Dear colleague,

A foil whose faces favour superconductivity orders above the transition temperature of its bulk. The relative shift is fixed by three lengths: the thickness $d$, the Ginzburg–Landau length $\xi(0)$ and the de Gennes extrapolation length $b_{\rm ext}$, which I abbreviate to $b$. I derive the shift for both signs of $b$ and then evaluate it for a model of your cold-worked In–Bi foil.

## Premises and conventions

1. The film fills $-d/2\le x\le d/2$. It is homogeneous and isotropic inside, and I remove its edges by periodic boundary conditions on a large area $S$ in the plane. No magnetic field or current is applied.
2. The state is described by one complex order parameter $\Psi$. I work in mean-field theory, so equilibrium is the minimum of the free energy.
3. The reduced temperature $\tau=T/T_{c0}-1$, where $T_{c0}$ is the bulk transition temperature, satisfies $|\tau|\ll1$. I keep the Ginzburg–Landau terms of second and fourth order in $\Psi$ and of second order in its gradient. The coefficient of $|\Psi|^2$ is linear in $\tau$, and the other coefficients are constant.
4. Each face adds a free energy $\gamma|\Psi|^2$ per unit area. The constant $\gamma$ is the same on both faces, does not depend on temperature or thickness, and may have either sign.

In SI units, the free energy measured from the normal state is then

$$
\begin{aligned}
F={}&\int_{\rm film}\left[a_0\tau|\Psi|^2+\frac{\beta}{2}|\Psi|^4+\frac{\hbar^2}{2m^*}\left|\left(\nabla-\frac{iq}{\hbar}\mathbf A\right)\Psi\right|^2\right]dV\\
&+\int\frac{B^2}{2\mu_0}\,dV+\gamma\int_{\rm faces}|\Psi|^2\,dS .
\end{aligned}\tag{1}
$$

Here $a_0$, $\beta$ and the pair mass $m^*$ are positive, $q=-2e$ is the pair charge, and $\mathbf B=\nabla\times\mathbf A$. I define two lengths from the coefficients,

$$
\xi(0)^2=\frac{\hbar^2}{2m^*a_0},\qquad \frac1b=\frac{2m^*\gamma}{\hbar^2}=\frac{\gamma}{a_0\,\xi(0)^2},\tag{2}
$$

and the temperature-dependent coherence length by

$$
\xi(T)^2=\frac{\xi(0)^2}{1-T/T_{c0}}=-\frac{\xi(0)^2}{\tau}.\tag{3}
$$

Above $T_{c0}$ this square is negative, and the real length that takes the place of $\xi$ is $|\xi|=\xi(0)/\sqrt{\tau}$. I write $T_c$ for the transition temperature of the film, $\tau_c$ for its reduced value, and $\Delta T_c=T_c-T_{c0}=T_{c0}\tau_c$ for the shift.

To connect the sign of $b$ with a surface treatment, suppose that a layer of thickness $\delta$ under each face has the local transition temperature $T_{c0}(1+\theta)$. In that layer $\tau$ is replaced by $\tau-\theta$. If the layer is thin enough for $\Psi$ to be taken as constant across it, it adds $-a_0\theta\delta\,|\Psi|^2$ per unit area. This has the form of premise 4 with $\gamma=-a_0\theta\delta$, so that

$$
\frac1b=-\frac{\theta\,\delta}{\xi(0)^2}.\tag{4}
$$

A skin with a raised local transition temperature therefore gives a negative $b$, and a skin with a lowered one gives a positive $b$.

## Reduction to one dimension

Write $\Psi=|\Psi|e^{i\chi}$. The squared gradient in (1) splits into two non-negative parts,

$$
\left|\left(\nabla-\frac{iq}{\hbar}\mathbf A\right)\Psi\right|^2=(\nabla|\Psi|)^2+|\Psi|^2\left(\nabla\chi-\frac{q}{\hbar}\mathbf A\right)^2 .
$$

The second part and the magnetic energy both take their least value, zero, for constant $\chi$ and $\mathbf A=0$. I can therefore choose $\Psi$ real. Gradients in the plane also add a non-negative amount. Without them, $F$ is an integral over the plane of identical one-dimensional problems, so it is least when the best profile in $x$ is repeated at every point of the plane.

Put $\Psi=\sqrt{a_0/\beta}\,f(x)$ and $F=S\,(a_0^2/\beta)\,\mathcal F$. With a prime for $d/dx$ and $f_\pm=f(\pm d/2)$, equations (1) and (2) give

$$
\mathcal F[f]=\int_{-d/2}^{d/2}\left[\tau f^2+\tfrac12f^4+\xi(0)^2f'^2\right]dx+\frac{\xi(0)^2}{b}\left(f_+^2+f_-^2\right).\tag{5}
$$

All integrals from here on run across the thickness.

## The boundary condition

Change $f$ by a small function $\eta(x)$ and integrate the gradient term by parts. To first order in $\eta$, the change of $\mathcal F$ is

$$
\begin{aligned}
&2\int\left[\tau f+f^3-\xi(0)^2f''\right]\eta\,dx\\
&+2\xi(0)^2\left[\left(f'_++\frac{f_+}{b}\right)\eta_++\left(-f'_-+\frac{f_-}{b}\right)\eta_-\right].
\end{aligned}
$$

At a minimum this vanishes for every $\eta$. Choosing first those $\eta$ that vanish on the faces gives the Ginzburg–Landau equation

$$
\xi(0)^2f''=\tau f+f^3 .\tag{6}
$$

The values $\eta_+$ and $\eta_-$ are free as well, so their coefficients vanish separately:

$$
f'(\pm d/2)=\mp\frac{f(\pm d/2)}{b}.\tag{7}
$$

This is the de Gennes condition: the derivative along the outward normal equals $-f/b$. The tangent to the profile at the right face is $f_+[1-(x-d/2)/b]$, and it reaches zero at $x=d/2+b$, which makes $b$ an extrapolation length. For $b>0$ a positive profile falls towards the face, and its tangent vanishes outside the film. For $b<0$ the profile rises towards the face, and the zero of the tangent lies on the film's side of it.

## The transition as an eigenvalue problem

I define $T_c$ as the temperature below which some profile has $\mathcal F<0$, the normal state $f=0$ having $\mathcal F=0$. To find it, collect the gradient and surface terms in

$$
Q[f]=\int f'^2\,dx+\frac{f_+^2+f_-^2}{b},
$$

and consider the linear problem

$$
-\varphi''=\lambda\varphi,\qquad \varphi'(\pm d/2)=\mp\frac{\varphi(\pm d/2)}{b}.\tag{8}
$$

Suppose that (8) has a solution $\varphi$ that is positive throughout the film, faces included; I construct one for each sign of $b$ below. Any profile can then be written as $f=\varphi g$. Squaring $f'=\varphi'g+\varphi g'$ and regrouping gives

$$
f'^2=\varphi^2g'^2+\left(\varphi\varphi'g^2\right)'-\varphi\varphi''g^2 .
$$

By (8) the last term equals $\lambda f^2$. The total derivative integrates to $-(f_+^2+f_-^2)/b$ by the boundary condition, and this cancels the surface term of $Q$. Hence

$$
Q[f]=\lambda\int f^2\,dx+\int\varphi^2g'^2\,dx .\tag{9}
$$

The last integral is non-negative and vanishes for constant $g$. The positive solution thus minimises $Q[f]/\int f^2dx$, and its $\lambda$ is the lowest eigenvalue of (8). Solutions with nodes, the odd ones among them, cannot have a lower eigenvalue and need no separate treatment.

Inserting (9) into (5), I obtain

$$
\mathcal F[f]=\left[\tau+\xi(0)^2\lambda\right]\int f^2\,dx+\xi(0)^2\int\varphi^2g'^2\,dx+\frac12\int f^4\,dx .\tag{10}
$$

If $\tau+\xi(0)^2\lambda\ge0$, no term is negative and the last is positive for any nonzero profile, so the film is normal. If $\tau+\xi(0)^2\lambda<0$, take $f=\epsilon\varphi$ with a constant $\epsilon$. The middle term vanishes, the first is negative and of order $\epsilon^2$, and the last is of order $\epsilon^4$, so $\mathcal F<0$ for small enough $\epsilon$. The transition therefore lies at

$$
\tau_c=\frac{T_c}{T_{c0}}-1=-\xi(0)^2\lambda,\qquad\text{that is,}\qquad \lambda=\frac{1}{\xi(T_c)^2}.\tag{11}
$$

The coefficient $\beta$ does not enter this condition.

Equation (10) also shows how the order sets in. Let $N=\int f^2dx$. The Cauchy–Schwarz inequality gives $\int f^4dx\ge N^2/d$, so a profile with $\mathcal F<0$ obeys

$$
\frac Nd<2(\tau_c-\tau),\qquad \frac1N\int\varphi^2g'^2\,dx<\frac{\tau_c-\tau}{\xi(0)^2}.
$$

As $T$ approaches $T_c$ from below, the first inequality forces the amplitude to zero, so the transition is continuous. The second forces $g$ towards a constant, so $\varphi$ is the shape in which superconductivity first appears.

## Faces that suppress superconductivity

For $\gamma=0$, or $1/b=0$, the positive solution of (8) is a constant with $\lambda=0$, and $T_c=T_{c0}$ at every thickness.

For $b>0$, take $\varphi=\cos(x/\xi)$, which has $\lambda=1/\xi^2$; by (11), $\xi$ here means $\xi(T_c)$. This function is positive across the film if $d/2\xi<\pi/2$. Since it is even, the conditions at the two faces are the same, and the one at $x=d/2$ reads

$$
-\frac1\xi\sin\frac{d}{2\xi}=-\frac1b\cos\frac{d}{2\xi}.
$$

Dividing by the cosine gives the first result:

$$
\boxed{\;\tan\frac{d}{2\xi}=\frac{\xi}{b},\qquad T_c=T_{c0}\left[1-\frac{\xi(0)^2}{\xi^2}\right]\qquad(b>0).\;}\tag{12}
$$

With $u=d/2\xi$ and $s=d/2b$, the condition is $u\tan u=s$. On $0<u<\pi/2$ the left side increases strictly from zero to infinity. There is thus one root in this interval for every $s>0$, which supplies the positive solution that I supposed, and $T_c$ lies below $T_{c0}$.

Solved for the thickness, (12) becomes

$$
d=2\xi\arctan\frac{\xi}{b}=\pi\xi-2\xi\arctan\frac{b}{\xi}.\tag{13}
$$

The first form increases with $\xi$. At fixed $b$, a thinner film therefore has a smaller $\xi(T_c)$ and a lower $T_c$.

## Faces that enhance superconductivity

For $b<0$, a constant profile has $Q/\int f^2dx=2/(bd)<0$. By (9) the lowest eigenvalue cannot exceed this value, so it is negative, and $T_c>T_{c0}$ at every thickness.

Write $\lambda=-1/\ell^2$, so that $\ell=|\xi(T_c)|$ by (11). The even solution of (8) is $\varphi=\cosh(x/\ell)$, which is positive everywhere. The condition at $x=d/2$ reads

$$
\frac1\ell\sinh\frac{d}{2\ell}=\frac1{|b|}\cosh\frac{d}{2\ell},
$$

and dividing by the hyperbolic cosine gives the second result:

$$
\boxed{\;\tanh\frac{d}{2\ell}=\frac{\ell}{|b|},\qquad T_c=T_{c0}\left[1+\frac{\xi(0)^2}{\ell^2}\right]\qquad(b<0).\;}\tag{14}
$$

With $v=d/2\ell$, the condition is $v\tanh v=|s|$. The left side increases strictly from zero to infinity for $v>0$, so there is again one root. The ratio of the order parameter at the midplane to its value on a face is $1/\cosh v$ at the onset.

Since the hyperbolic tangent is less than one, $\ell<|b|$. Solving (14) for the thickness gives

$$
d=2\ell\,\operatorname{artanh}\frac{\ell}{|b|}.\tag{15}
$$

The right side increases from zero to infinity as $\ell$ runs from zero to $|b|$. Thinning your foil at fixed $b$ therefore shortens $\ell$ and raises $T_c$.

## Three limits

**Thin film, either sign.** Introduce $w=\lambda d^2/4$, which equals $u^2$ for $b>0$ and $-v^2$ for $b<0$. The two conditions, $s=u\tan u$ and $s=-v\tanh v$, then have the same power series,

$$
s=w+\tfrac13w^2+\tfrac{2}{15}w^3+O(w^4).
$$

Insert $w=s+c_2s^2+c_3s^3+\dots$ and compare powers of $s$. The second order requires $c_2+\tfrac13=0$, and the third requires $c_3+\tfrac23c_2+\tfrac2{15}=0$. Hence $c_2=-\tfrac13$ and $c_3=\tfrac4{45}$. With $-\tau_c=4\xi(0)^2w/d^2$ and $s=d/2b$, this gives

$$
1-\frac{T_c}{T_{c0}}=\frac{2\,\xi(0)^2}{b\,d}\left[1-\frac{d}{6b}+\frac{d^2}{45\,b^2}+O\!\left(\frac{d^3}{|b|^3}\right)\right].\tag{16}
$$

The expansion parameter is $d/|b|$, so "thin" means $d\ll|b|$. The leading term is what (5) gives for a constant profile, whose quadratic part $[\tau d+2\xi(0)^2/b]f^2$ changes sign at $\tau=-2\xi(0)^2/(bd)$. The factor 2 counts the faces, and the factor $1/d$ is the weight of a face relative to the volume.

**Strong suppression.** For $0<b\ll\xi$, expanding the last arctangent in (13) gives $d+2b=\pi\xi+O(b^3/\xi^2)$. Half a period of the cosine then spans the film plus one extrapolation length on each side. In the limit $b\to0^+$ the order parameter vanishes on the faces, and

$$
d=\pi\,\xi(T_c),\qquad 1-\frac{T_c}{T_{c0}}=\frac{\pi^2\xi(0)^2}{d^2}.\tag{17}
$$

Because $u<\pi/2$ for every positive $b$, this is the upper bound on the depression of $T_c$ at a given thickness.

**Thick foil with enhancing faces.** Equation (14) gives $\ell=|b|\tanh v$, and hence $\tau_c=[\xi(0)^2/b^2]\coth^2v$. Since $v>|s|$, the root $v$ is large when $d\gg|b|$, and then $\coth^2v=1+4e^{-2v}+O(e^{-4v})$. The relation $2v=(d/|b|)\coth v$ shows that $2v$ differs from $d/|b|$ by a term of order $(d/|b|)e^{-d/|b|}$. To first order in the exponential, therefore,

$$
\Delta T_c\simeq\Delta T_\infty\left(1+4e^{-d/|b|}\right),\qquad \Delta T_\infty=T_{c0}\frac{\xi(0)^2}{b^2}.\tag{18}
$$

The shift tends to a nonzero constant as the foil thickens. At a fixed depth $y$ below a face, the profile $\cosh[(d/2-y)/\ell]/\cosh(d/2\ell)$ tends to $e^{-y/|b|}$. The transition of a thick foil is thus the ordering of two surface sheaths, each of depth $|b|$.

## Bounds and range of validity

For $b<0$ you can bracket the shift without solving (14). The inequalities $\tanh v<v$ and $\tanh v<1$ give $v^2>|s|$ and $v^2>s^2$. In the other direction,

$$
v^2-s^2=\frac{v^2}{\cosh^2v}<v\tanh v=|s|,
$$

because $v<\sinh v\cosh v$. Multiply these three inequalities by $4T_{c0}\xi(0)^2/d^2$, and call the leading thin-film shift $\Delta T_{\rm thin}=2T_{c0}\xi(0)^2/(|b|d)$. The result is

$$
\max\left(\Delta T_{\rm thin},\Delta T_\infty\right)<\Delta T_c<\Delta T_{\rm thin}+\Delta T_\infty .\tag{19}
$$

The two lower bounds are equal at $d=2|b|$, which marks the crossover between thin and thick foils.

The results hold under premises 1 to 4, and premise 3 must be met at the transition itself: $|\tau_c|\ll1$, or $|\xi(T_c)|\gg\xi(0)$. For negative $b$, (19) turns this into the pair of conditions $b^2\gg\xi(0)^2$ and $|b|d\gg2\xi(0)^2$. The limit $b\to0^-$ violates them and lies outside the premises. For the limit $b\to0^+$ in (17), the same requirement is $d^2\gg\pi^2\xi(0)^2$.

## Recovering the lengths from your measurements

The leading thin-film shift determines the combination $\xi(0)^2/|b|$, and the thick-foil shift determines $\xi(0)/|b|$, so neither separates the two lengths by itself. Suppose that you know $T_{c0}$, the plateau $\Delta T_\infty$ of thick foils, and the shift $\Delta T_c$ of one foil of thickness $d$ with the same interior and the same faces. By (14) and (18), the quantity $r=\sqrt{\Delta T_\infty/\Delta T_c}$ equals $\ell/|b|$. Equations (15) and (18) then give

$$
|b|=\frac{d}{2r\,\operatorname{artanh}r},\qquad \xi(0)=|b|\sqrt{\frac{\Delta T_\infty}{T_{c0}}}.\tag{20}
$$

With both lengths fixed, (14) predicts the shift at any other thickness without a further parameter.

## A model of the cold-worked In–Bi foil

I represent the foil by three assumed parameters: a bulk transition temperature $T_{c0}$ of 4 K, a length $\xi(0)$ of 100 nm, and an extrapolation length $b$ of −2 µm on both faces. The negative sign expresses the assumption that cold working leaves a skin with a raised local transition temperature, as in (4). The numbers that follow belong to this model and are not measured properties of the alloy.

Take a thickness of 5 µm, for which $|s|$ is 1.25. The root of $v\tanh v=|s|$ is $v=$ 1.409, so $\ell=d/2v$ is 1.77 µm. Equation (14) puts the transition 12.7 mK above $T_{c0}$. The reduced shift $\tau_c$ is 0.00318, small compared with one as premise 3 requires. At the onset, the order parameter at the midplane is 0.461 times its value on the faces.

The thin-film term $\Delta T_{\rm thin}$ is 8 mK and the plateau $\Delta T_\infty$ is 10 mK. The shift exceeds both and stays below their sum of 18 mK, in agreement with (19). Read backwards, the shift and the plateau give $r=$ 0.887, from which (20) returns 2 µm for $|b|$ and 100 nm for $\xi(0)$.

Varying the thickness of the same model foil gives these values:

| $d$ (µm) | $v$ | $\ell$ (µm) | $\Delta T_c$ from (14) (mK) | $\Delta T_{\rm thin}$ (mK) |
|---|---|---|---|---|
| 0.5 | 0.361 | 0.692 | 83.4 | 80 |
| 2 | 0.772 | 1.30 | 23.8 | 20 |
| 5 | 1.41 | 1.77 | 12.7 | 8 |
| 10 | 2.53 | 1.97 | 10.3 | 4 |
| 20 | 5.00 | 2.00 | 10.0 | 2 |

In the thinnest foil the $1/d$ law falls short of the full shift by 4.1 percent. In the thickest it accounts for 20 percent of the shift, and the transition has settled on the plateau set by the two surface sheaths, 10 mK above the bulk transition temperature.

Compared with the bounds in (19), the full shift from (14) runs just above $\Delta T_{\rm thin}$ in thin foils, settles on $\Delta T_\infty$ in thick ones, and stays below their sum throughout. The figure shows this against the thickness on logarithmic axes, with $T_{c0}$ held at 4 K, $\xi(0)$ at 100 nm and $b$ at −2 µm. The two lower bounds cross at $d=2|b|$, here 4 µm, where neither limit alone describes the foil well.

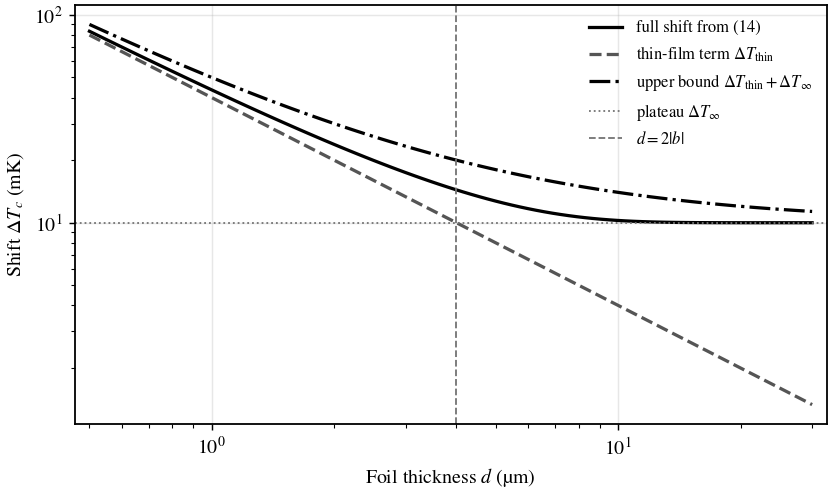

